# Why can Frost's local-energy method for H₂⁺ give an energy below the ground state?

**Question**

I expand a trial function $\phi$ for H₂⁺ in $n$ basis functions and require the local energy $H\phi/\phi$ to take the same value at $n$ chosen points. This gives a determinant that looks like the Rayleigh–Ritz secular determinant, but its lowest root moves to either side of the ground-state energy when I move the points. Is there a stationary principle behind this procedure? Of what order is its error, and does any bound survive?

**Answer**

Your procedure makes the quotient $\langle\chi|H|\phi\rangle/\langle\chi|\phi\rangle$ stationary, with the bra and the ket taken from different spaces. The error of this quotient is a product of the error of the bra and the error of the ket. In the Ritz method the two factors coincide, and for the ground state the product cannot be negative. With independent factors it can have either sign, and it is of first order in the error of the ket when the bra is not improved along with it.

## 1. Premises and conventions

1. $H$ is a linear operator on a vector space $D$ of kets. It need not be Hermitian unless this is stated.
2. A bra is a linear functional on the space spanned by $D$ and $HD$. One example is the scalar product with a function, $\langle\chi|f\rangle=\int\chi^*f\,d\tau$. Another is the value at a point, $\langle\mathbf r|f\rangle=f(\mathbf r)$. In $\langle\chi|H|\phi\rangle$ the operator acts to the right. Combinations of bras are written $\sum_i d_i\langle\chi_i|$, with no complex conjugation of the $d_i$.
3. $E_0$ is an eigenvalue of $H$, not necessarily the lowest. It has a right eigenvector $|\phi_0\rangle$ and a left eigenvector $\langle\chi_0|$ with $\langle\chi_0|\phi_0\rangle\neq0$:

$$(H-E_0)|\phi_0\rangle=0,\qquad \langle\chi_0|(H-E_0)|u\rangle=0\quad\text{for all }u\in D. \tag{1}$$

If $H$ is self-adjoint, the scalar product with $\phi_0$ serves as $\langle\chi_0|$. In that case $E_0$ is real, $H-E_0$ can be moved onto $\phi_0$, and the overlap is $\|\phi_0\|^2>0$.

## 2. The bivariational principle

For any bra and ket with $\langle\chi|\phi\rangle\ne0$, define

$$E[\chi,\phi]=\frac{\langle\chi|H|\phi\rangle}{\langle\chi|\phi\rangle}. \tag{2}$$

Rescaling either argument leaves the quotient unchanged, so no normalisation is needed.

Let $E$ be the value of (2) at a given pair, so that $\langle\chi|H-E|\phi\rangle=0$. Change the two arguments by $\delta\chi$ and $\delta\phi$, keeping the overlap nonzero. Subtracting $E$ from the new quotient replaces $H$ by $H-E$ in its numerator. That numerator expands into four terms, of which $\langle\chi|H-E|\phi\rangle$ vanishes, and this leaves

$$E[\chi+\delta\chi,\phi+\delta\phi]-E=\frac{\langle\delta\chi|H-E|\phi\rangle+\langle\chi|H-E|\delta\phi\rangle+\langle\delta\chi|H-E|\delta\phi\rangle}{\langle\chi+\delta\chi|\phi+\delta\phi\rangle}. \tag{3}$$

No term has been dropped, so (3) holds for changes of any size.

The first-order change consists of the first two terms of the numerator, divided by $\langle\chi|\phi\rangle$. Since $\delta\chi$ and $\delta\phi$ are independent, stationarity requires each term to vanish separately.

- The first term vanishes for every bra $\delta\chi$ if and only if $(H-E)|\phi\rangle=0$.
- The second term vanishes for every ket $\delta\phi$ if and only if $\langle\chi|$ is a left eigenvector with eigenvalue $E$.

**The quotient (2) is therefore stationary if and only if $\phi$ and $\chi$ are right and left eigenvectors for the same eigenvalue, and its stationary value is that eigenvalue.** This is the bivariational principle.

Now apply (3) at the pair $\chi_0,\phi_0$, and write $\chi=\chi_0+\delta\chi$ and $\phi=\phi_0+\delta\phi$ for the approximations. The two linear terms vanish by (1), which gives the error formula

$$\boxed{\,E[\chi,\phi]-E_0=\frac{\langle\delta\chi|H-E_0|\delta\phi\rangle}{\langle\chi|\phi\rangle}\,} \tag{4}$$

The numerator is linear in each error separately. If either $\delta\chi$ or $\delta\phi$ is zero, the quotient equals $E_0$ whatever the other argument is, provided the overlap is nonzero.

## 3. Restriction to a trial space and a test space

Choose $n$ linearly independent kets $|\phi_1\rangle,\dots,|\phi_n\rangle$, which span the *trial space*. Choose also $n$ linearly independent bras $\langle\chi_1|,\dots,\langle\chi_n|$, which span the *test space*. Put

$$|\phi\rangle=\sum_j c_j|\phi_j\rangle,\qquad \langle\chi|=\sum_i d_i\langle\chi_i|,$$

$$\mathsf H_{ij}=\langle\chi_i|H|\phi_j\rangle,\qquad \mathsf S_{ij}=\langle\chi_i|\phi_j\rangle .$$

The quotient becomes $E=d^{\mathsf T}\mathsf Hc/d^{\mathsf T}\mathsf Sc$, and the quotient rule gives

$$\frac{\partial E}{\partial d_i}=\frac{[(\mathsf H-E\mathsf S)c]_i}{d^{\mathsf T}\mathsf Sc},\qquad \frac{\partial E}{\partial c_j}=\frac{[d^{\mathsf T}(\mathsf H-E\mathsf S)]_j}{d^{\mathsf T}\mathsf Sc}.$$

The quotient is thus stationary within the two spaces when

$$(\mathsf H-E\mathsf S)\,c=0,\qquad d^{\mathsf T}(\mathsf H-E\mathsf S)=0. \tag{5}$$

The first set of equations reads $\langle\chi_i|H-E|\phi\rangle=0$ for each $i$: the residual $(H-E)\phi$ is annihilated by every test bra. This is the **Petrov–Galerkin projection**. A square matrix has a right null vector if and only if it has a left one, so both sets in (5) have nonzero solutions under the single condition

$$\boxed{\,\det\big(\langle\chi_i|H-E|\phi_j\rangle\big)=0\,} \tag{6}$$

We assume that this determinant does not vanish identically in $E$. It is then a polynomial of degree at most $n$. A change of basis in either space multiplies it by a nonzero constant, so its roots depend on the two spaces and not on their bases.

Conversely, each simple root of (6) gives a stationary point. With $\mathsf M=\mathsf H-E\mathsf S$, Jacobi's formula gives $d(\det\mathsf M)/dE=-\operatorname{tr}(\mathsf S\operatorname{adj}\mathsf M)$, and this is nonzero at a simple root. The adjugate is then nonzero, so $\mathsf M$ has rank $n-1$ and $\operatorname{adj}\mathsf M$ is a multiple of $c\,d^{\mathsf T}$. It follows that $d^{\mathsf T}\mathsf Sc\ne0$, so the quotient is defined there and equals the root.

The choice of test space fixes the method:

| Method | Test bra $\langle\chi_i\vert$ | Condition on the residual |
|---|---|---|
| Ritz | scalar product with $\phi_i$ | orthogonal to the trial space |
| Moments | integral with a chosen weight function | $n$ weighted integrals vanish |
| Collocation | value at a point $\mathbf r_i$ | zero at $n$ points |

## 4. The order of the error of a root

Equation (4) involves the vectors that solve (5). To express the error through the spaces themselves, suppose that each space contains an approximation to the corresponding eigenvector, and take these as the first basis elements:

$$|\phi_1\rangle=|\phi_0\rangle+\varepsilon|u\rangle,\qquad \langle\chi_1|=\langle\chi_0|+\eta\langle v| .$$

The real numbers $\varepsilon$ and $\eta$ measure the inaccuracy of the trial space and of the test space. The ket $u$, the bra $v$ and the other basis elements are held fixed. For $i,j\ge2$ define

$$B_{ij}=\langle\chi_i|H-E_0|\phi_j\rangle,\qquad b_j=\langle v|H-E_0|\phi_j\rangle .$$

We assume that the matrix $B$ is invertible, which means that $E_0$ is not a root of the problem with $\phi_1$ and $\chi_1$ removed.

**Step 1: choose a convenient test bra.** Define

$$\langle v_*|=\langle v|-\sum_{i,j\ge2}b_j\,(B^{-1})_{ji}\langle\chi_i|,\qquad \langle\chi_*|=\langle\chi_0|+\eta\langle v_*| .$$

The bra $\chi_*$ differs from $\chi_1$ by a combination of $\chi_2,\dots,\chi_n$, so it can replace $\chi_1$ in the basis of the test space. For $k\ge2$ the construction gives

$$\langle v_*|H-E_0|\phi_k\rangle=b_k-\sum_{j\ge2}b_j\,(B^{-1}B)_{jk}=0 .$$

We assume also that $\langle\chi_*|\phi_0\rangle\neq0$. By premise 3 this holds for sufficiently small $\eta$.

**Step 2: solve the rows $i\ge2$.** Write $E=E_0+\Delta$ and set $c_1=1$. Because $(H-E_0)\phi_1=\varepsilon(H-E_0)u$, these rows of (5) become

$$\sum_{j\ge2}(B_{ij}-\Delta\,\mathsf S_{ij})\,c_j=\Delta\,\langle\chi_i|\phi_1\rangle-\varepsilon\,\langle\chi_i|H-E_0|u\rangle .$$

The matrix on the left is invertible for small $\Delta$. The coefficients $c_j$ are therefore analytic functions of $\Delta$ and $\varepsilon$ that vanish at $\Delta=\varepsilon=0$, where $\phi=\phi_0$.

**Step 3: impose the remaining row.** This row is $\langle\chi_*|H-E_0|\phi\rangle=\Delta\langle\chi_*|\phi\rangle$. On its left side the part $\chi_0$ of the bra gives zero by (1). The part $\phi_0$ of the ket gives zero for the same reason, and the kets $\phi_k$ with $k\ge2$ give zero by step 1. One term remains:

$$\Delta\,\langle\chi_*|\phi\rangle=\varepsilon\eta\,\langle v_*|H-E_0|u\rangle . \tag{7}$$

**Step 4: solve for $\Delta$.** At $\varepsilon=0$, equation (7) has the solution $\Delta=0$, and the derivative of its left side with respect to $\Delta$ is there $\langle\chi_*|\phi_0\rangle\ne0$. By the implicit function theorem there is a unique root $\Delta(\varepsilon)$ that tends to zero with $\varepsilon$, and it is analytic. Along this root $\phi=\phi_0+O(\varepsilon)$, so

$$\boxed{\,E-E_0=\varepsilon\eta\,\frac{\langle v_*|H-E_0|u\rangle}{\langle\chi_*|\phi_0\rangle}\,\big[1+O(\varepsilon)\big]\,} \tag{8}$$

Three cases follow from (7) and (8).

- **Both spaces are accurate.** If $\eta$ tends to zero in proportion to $\varepsilon$, the denominator tends to $\langle\chi_0|\phi_0\rangle$ and the error is $O(\varepsilon^2)$. The Ritz method for a self-adjoint $H$ is such a case, with $\eta=\varepsilon$ and $v=u$.
- **The test space is fixed.** Since $\eta\langle v_*|H-E_0|u\rangle=\langle\chi_*|H-E_0|u\rangle$, the error is $\varepsilon\langle\chi_*|H-E_0|u\rangle/\langle\chi_*|\phi_0\rangle+O(\varepsilon^2)$. The linear term vanishes for every $u$ if and only if $\chi_*$ is a left eigenvector. A fixed test space that contains no left eigenvector for $E_0$ therefore gives a first-order error for some $u$.
- **One space contains its eigenvector.** If $\varepsilon=0$ or $\eta=0$, then $\Delta=0$ solves (7), and $E_0$ itself is a root.

## 5. The roots are not bounds

In this section $H$ is self-adjoint and $E_0$ is the bottom of its spectrum, so that $\langle f|H-E_0|f\rangle\ge0$ for every $f\in D$. For $\chi=\phi$, equation (4) becomes

$$E[\phi,\phi]-E_0=\frac{\langle\delta\phi|H-E_0|\delta\phi\rangle}{\|\phi\|^2}\ge0,$$

which is the Ritz upper bound. Its proof uses the equality of bra and ket twice, once for the sign of the numerator and once for the sign of the denominator.

**Independent errors give either sign.** Let $\phi_0$ and $\phi'$ be orthonormal eigenvectors with eigenvalues $E_0$ and $E_0+\omega$, where $\omega>0$. Take $\phi=\phi_0+x\phi'$ and $\chi=\phi_0+y\phi'$ with real $x$ and $y$. Equation (4) gives

$$E[\chi,\phi]-E_0=\frac{xy}{1+xy}\,\omega . \tag{9}$$

For arbitrarily small $x$ and $y$ of opposite sign, the quotient lies below $E_0$; for equal signs it lies above. The stationary point is thus a saddle. As $xy$ approaches $-1$, the overlap vanishes and the quotient tends to $-\infty$ from one side and to $+\infty$ from the other.

**Solving (6) does not restore a bound.** Fix a trial space for which the $2n$ vectors $\phi_j$ and $H\phi_j$ are linearly independent. Their Gram matrix is invertible, so their span contains a dual basis $a_i,\tilde a_i$ with

$$\langle a_i|\phi_j\rangle=\langle\tilde a_i|H|\phi_j\rangle=\delta_{ij},\qquad \langle a_i|H|\phi_j\rangle=\langle\tilde a_i|\phi_j\rangle=0 .$$

For any $n\times n$ matrix $A$, choose the test bras $\langle\chi_i|=\langle a_i|+\sum_kA_{ik}\langle\tilde a_k|$. Then $\mathsf S$ is the unit matrix and $\mathsf H=A$, so the roots of (6) are the eigenvalues of $A$. With this trial space held fixed, the test space can place the $n$ roots anywhere, and no root bounds the ground state or an excited state. The roots need not even be real: the real matrix with rows $(0,1)$ and $(-1,0)$ gives $E^2+1=0$.

**The size of the error can still be bounded.** Let $\chi$ as well as $\phi$ be a vector in $D$. The form $\langle f|H-E_0|g\rangle$ is positive semidefinite, so it obeys the Cauchy–Schwarz inequality

$$|\langle\chi|H-E_0|\phi\rangle|^2\le\langle\chi|H-E_0|\chi\rangle\,\langle\phi|H-E_0|\phi\rangle .$$

Write $E_\chi=E[\chi,\chi]$ and $E_\phi=E[\phi,\phi]$ for the two Rayleigh quotients. Taking the square root and dividing by $|\langle\chi|\phi\rangle|$ gives

$$|E[\chi,\phi]-E_0|\le\frac{\sqrt{(E_\chi-E_0)(E_\phi-E_0)}}{\Omega},\qquad \Omega=\frac{|\langle\chi|\phi\rangle|}{\|\chi\|\,\|\phi\|}. \tag{10}$$

The error is at most the geometric mean of the two Rayleigh-quotient errors, divided by the normalised overlap.

## 6. Frost's method as a Petrov–Galerkin projection

Take $H=-\tfrac12\nabla^2+V$ in atomic units, with $V$ the Coulomb attraction of fixed nuclei and $E_0$ the ground-state energy. Let $D$ consist of the functions $f$ in the domain of $H$ that are smooth away from the nuclei and for which $f$ and $Hf$ are integrable. For a real trial function, the local energy is $E_L(\mathbf r)=(H\phi)(\mathbf r)/\phi(\mathbf r)$.

Choose points $\mathbf r_k$, away from the nuclei and from the zeros of $\phi$, and weights $w_k>0$. Frost's method minimises the variance $\sigma^2$ of the local energy over these points and takes the mean $\bar E$ as the energy:

$$\bar E=\frac{\sum_kw_k\,\phi(\mathbf r_k)^2E_L(\mathbf r_k)}{\sum_kw_k\,\phi(\mathbf r_k)^2},\qquad \sigma^2=\frac{\sum_kw_k\,\phi(\mathbf r_k)^2\,[E_L(\mathbf r_k)-\bar E]^2}{\sum_kw_k\,\phi(\mathbf r_k)^2}. \tag{11}$$

Since $\phi^2E_L=\phi\,H\phi$, the mean is the quotient (2) with the bra $\langle\chi|=\sum_kw_k\,\phi(\mathbf r_k)\langle\mathbf r_k|$.

The variance is zero if and only if the local energy has a common value $E$ at all the points. With $n$ points and $n$ basis functions this condition is

$$\sum_jc_j\,\big[(H-E)\phi_j\big](\mathbf r_k)=0,\qquad k=1,\dots,n. \tag{12}$$

These are the equations (5) with $\langle\chi_k|=\langle\mathbf r_k|$. Your determinant is therefore (6) for collocation. Each real root whose trial function is nonzero at the points gives $\sigma^2=0$, whatever the weights.

**A fixed set of points gives a first-order error.** Consider any nonzero bra $\sum_kd_k\langle\mathbf r_k|$, and number the points so that $d_1\ne0$. Choose a smooth $u$ that vanishes outside a small neighbourhood of $\mathbf r_1$ and has $u(\mathbf r_1)=0$ and $\nabla^2u(\mathbf r_1)\neq0$. Applied to $(H-E_0)u$, the bra gives $-\tfrac12d_1\nabla^2u(\mathbf r_1)\ne0$. No finite combination of point values is thus a left eigenvector, and the second case of section 4 applies.

The first-order term can be identified for any number of points. Put $f=(H-E_0)\phi=(H-E_0)\delta\phi$, so that the numerator of $\bar E-E_0$ is $\sum_kw_k\,\phi(\mathbf r_k)f(\mathbf r_k)$. Add and subtract the integral $\int\phi f\,d\tau$, which equals $\langle\delta\phi|H-E_0|\delta\phi\rangle$ by (1). The result is

$$\bar E-E_0=\frac{\langle\delta\phi|H-E_0|\delta\phi\rangle+Q}{\sum_kw_k\,\phi(\mathbf r_k)^2},\qquad Q=\sum_kw_k\,\phi(\mathbf r_k)f(\mathbf r_k)-\int\phi f\,d\tau . \tag{13}$$

The first term is the nonnegative, second-order numerator of the Ritz error. The term $Q$ is the error of the points and weights as a quadrature rule for $\phi f$. Its leading part is linear in $\delta\phi$ and changes sign with it.

**The local energy over all space does give bounds.** The ground state $\phi_0$ of this Hamiltonian can be chosen positive, by the Perron–Frobenius theorem for Schrödinger operators. For a positive $\phi$, equation (4) with $\chi=\phi_0$ gives

$$E_0=\frac{\int\phi_0\,\phi\,E_L\,d\tau}{\int\phi_0\,\phi\,d\tau}.$$

This is an average of $E_L$ with a positive weight, so $\inf E_L\le E_0\le\sup E_L$. The infimum and supremum run over all space, whereas (12) constrains the local energy at $n$ points.

## 7. Numerical illustration: H₂⁺ with one trial space and several test spaces

Fix the two protons a distance $R=2$ bohr apart. Energies are nonrelativistic electronic energies in hartree, without the nuclear repulsion $1/R$. With $r_a$ and $r_b$ the distances of the electron from the protons, use the spheroidal coordinates $\lambda=(r_a+r_b)/R\ge1$ and $\mu=(r_a-r_b)/R\in[-1,1]$, and the azimuth $\varphi$.

At this separation $r_a=\lambda+\mu$ and $r_b=\lambda-\mu$. Hence $V=-2\lambda/(\lambda^2-\mu^2)$ and $d\tau=(\lambda^2-\mu^2)\,d\lambda\,d\mu\,d\varphi$. On functions independent of $\varphi$,

$$H=-\frac{\partial_\lambda(\lambda^2-1)\partial_\lambda+\partial_\mu(1-\mu^2)\partial_\mu+4\lambda}{2(\lambda^2-\mu^2)}. \tag{14}$$

Take the trial function

$$\phi=e^{-\alpha\lambda}(c_1+c_2\mu^2),\qquad \kappa=c_2/c_1,$$

with the assumed exponent $\alpha$ = 1.5. The derivatives needed are

$$\partial_\lambda(\lambda^2-1)\partial_\lambda e^{-\alpha\lambda}=[\alpha^2(\lambda^2-1)-2\alpha\lambda]\,e^{-\alpha\lambda},\qquad \partial_\mu(1-\mu^2)\partial_\mu\,\mu^2=2-6\mu^2 .$$

They give the residual

$$(H-E)\phi=-\frac{e^{-\alpha\lambda}}{2(\lambda^2-\mu^2)}\Big[G\,c_1+(G\mu^2+2-6\mu^2)\,c_2\Big], \tag{15}$$

where

$$G=g(\lambda)+2E(\lambda^2-\mu^2),\qquad g(\lambda)=\alpha^2(\lambda^2-1)+(4-2\alpha)\lambda .$$

The absence of a lower bound shows already for one function and one point. With $c_2=0$ the collocation energy is $-g(\lambda)/[2(\lambda^2-\mu^2)]$. Since $g(1)=4-2\alpha>0$, it tends to $-\infty$ as the point approaches a proton.

**Reference energy.** Apply the Ritz method to the 24 functions $e^{-\alpha\lambda}(\lambda-1)^m\mu^{2l}$ with $0\le m\le5$ and $0\le l\le3$. Their matrix elements reduce to integrals of powers of $\mu$ and to $\int_0^\infty t^ke^{-2\alpha t}dt=k!/(2\alpha)^{k+1}$, with $t=\lambda-1$. The lowest root is $E_{\rm ref}$ = -1.102634, and the 15 functions with $m\le4$ and $l\le2$ give -1.102634. We use $E_{\rm ref}$ in place of $E_0$ in the errors and bounds below.

**Frost's method with two points.** Put one point in the midplane, at $(\lambda,\mu)=(\Lambda,0)$, and the other on the molecular axis, at $(\Lambda,1)$, with $\Lambda>1$. At these points $G$ takes the values $G_1=g(\Lambda)+2E\Lambda^2$ and $G_2=g(\Lambda)+2E(\Lambda^2-1)$. By (15), the equations (12) are $G_1c_1+2c_2=0$ and $G_2c_1+(G_2-4)c_2=0$, so

$$G_1(G_2-4)-2G_2=0,\qquad \kappa=-G_1/2 . \tag{16}$$

This is a quadratic equation in $E$, and its lower root is:

| $\Lambda$ | $\kappa$ | $E$ | $E-E_{\rm ref}$ |
|---|---|---|---|
| 1.1 | 0.408 | -0.98659 | 0.11604 |
| 1.2 | 0.452 | -1.07415 | 0.02849 |
| 1.5 | 0.510 | -1.18485 | -0.08221 |
| 2 | 0.532 | -1.22679 | -0.12415 |

In each row $\kappa>0$, so $\phi$ has no zero and the variance (11) vanishes. The first two energies nevertheless lie above the reference and the last two below it.

The lower root of (16) falls steadily as the two points move outward, and it passes through $E_{\rm ref}$ between $\Lambda$ = 1.2 and $\Lambda$ = 1.5 with no stationary point there. The trial space is the same along the whole curve, with $\alpha$ = 1.5 and $R$ = 2 bohr, so only the test space changes. The Ritz energy in this trial space, drawn for comparison, lies 0.00696 hartree above the reference.

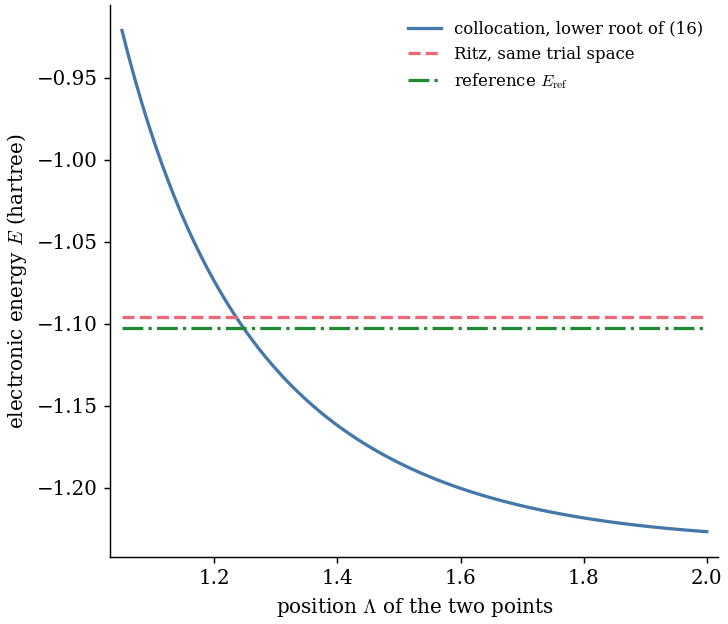

**Moments with the same trial space.** Now use the test functions $e^{-\beta\lambda}$ and $e^{-\beta\lambda}\mu^2$ with $\beta\ge0$. The choice $\beta=0$ gives the plain moments of the residual with $1$ and $\mu^2$, and $\beta=\alpha$ gives the Ritz method.

The volume element cancels the denominator in (15). With $s=\alpha+\beta$, what remains is an average over $\lambda\ge1$ with the weight $e^{-s\lambda}$ and a uniform average over $\mu$. The averages of $\lambda$, $\lambda^2$ and $g$ are

$$m_1=1+\frac1s,\qquad m_2=1+\frac2s+\frac2{s^2},\qquad \bar g=\alpha^2(m_2-1)+(4-2\alpha)m_1,$$

and the average of $\mu^{2k}$ is $1/(2k+1)$. Put $\Gamma=\bar g+2Em_2$ and remove the factor $-2\pi e^{-s}/s$ common to all matrix elements. Equation (6) becomes

$$\det\begin{pmatrix}\Gamma-\frac23E&\frac13\Gamma-\frac25E\\[2pt] \frac13\Gamma-\frac25E&\frac15\Gamma-\frac27E-\frac8{15}\end{pmatrix}=0 . \tag{17}$$

The first row gives $\kappa=-(\Gamma-\frac23E)/(\frac13\Gamma-\frac25E)$. The matrix is symmetric, so its left and right null vectors coincide and $\chi=e^{-\beta\lambda}(1+\kappa\mu^2)$. With $c_1=1$, $p=1+\frac23\kappa+\frac15\kappa^2$ and $q=\frac13+\frac25\kappa+\frac17\kappa^2$, the same averages give

$$\langle\chi|\phi\rangle=\frac{4\pi e^{-s}}{s}\,(m_2p-q),\qquad E[\chi,\phi]=-\frac{\bar g\,p-\frac8{15}\kappa^2}{2(m_2p-q)} . \tag{18}$$

Setting both exponents in (18) equal to $\alpha$, at fixed $\kappa$, yields $\|\phi\|^2$ and $E_\phi$. Setting both equal to $\beta$ yields $\|\chi\|^2$ and $E_\chi$. These determine the bound (10) for $\beta>0$, where $\chi$ is square-integrable. The lower root of (17) is:

| $\beta$ | $\kappa$ | $E$ | $E-E_{\rm ref}$ | bound (10) |
|---|---|---|---|---|
| 0 | 0.481 | -1.16875 | -0.06611 | not defined |
| 1 | 0.456 | -1.11906 | -0.01643 | 0.01922 |
| 1.35 | 0.448 | -1.10248 | 0.00015 | 0.00133 |
| 1.5 (Ritz) | 0.445 | -1.09568 | 0.00696 | 0.00696 |
| 2 | 0.434 | -1.07440 | 0.02823 | 0.02847 |

The error again takes both signs, and it obeys (10) in each row where the bound is defined. In the Ritz row the bound is an equality, and the error is smaller in magnitude than in any of the four collocation rows.

The row with $\beta$ = 1.35 shows the product structure of (4). Its ket has $E_\phi-E_{\rm ref}$ = 0.00696, its bra has the smaller error $E_\chi-E_{\rm ref}$ = 0.00025, and their normalised overlap is $\Omega$ = 0.9969. By (10), the more accurate bra limits the error of the root to 0.00133 hartree. The error found is 0.00015 hartree, less than a tenth of the Ritz error of 0.00696 hartree in the same trial space.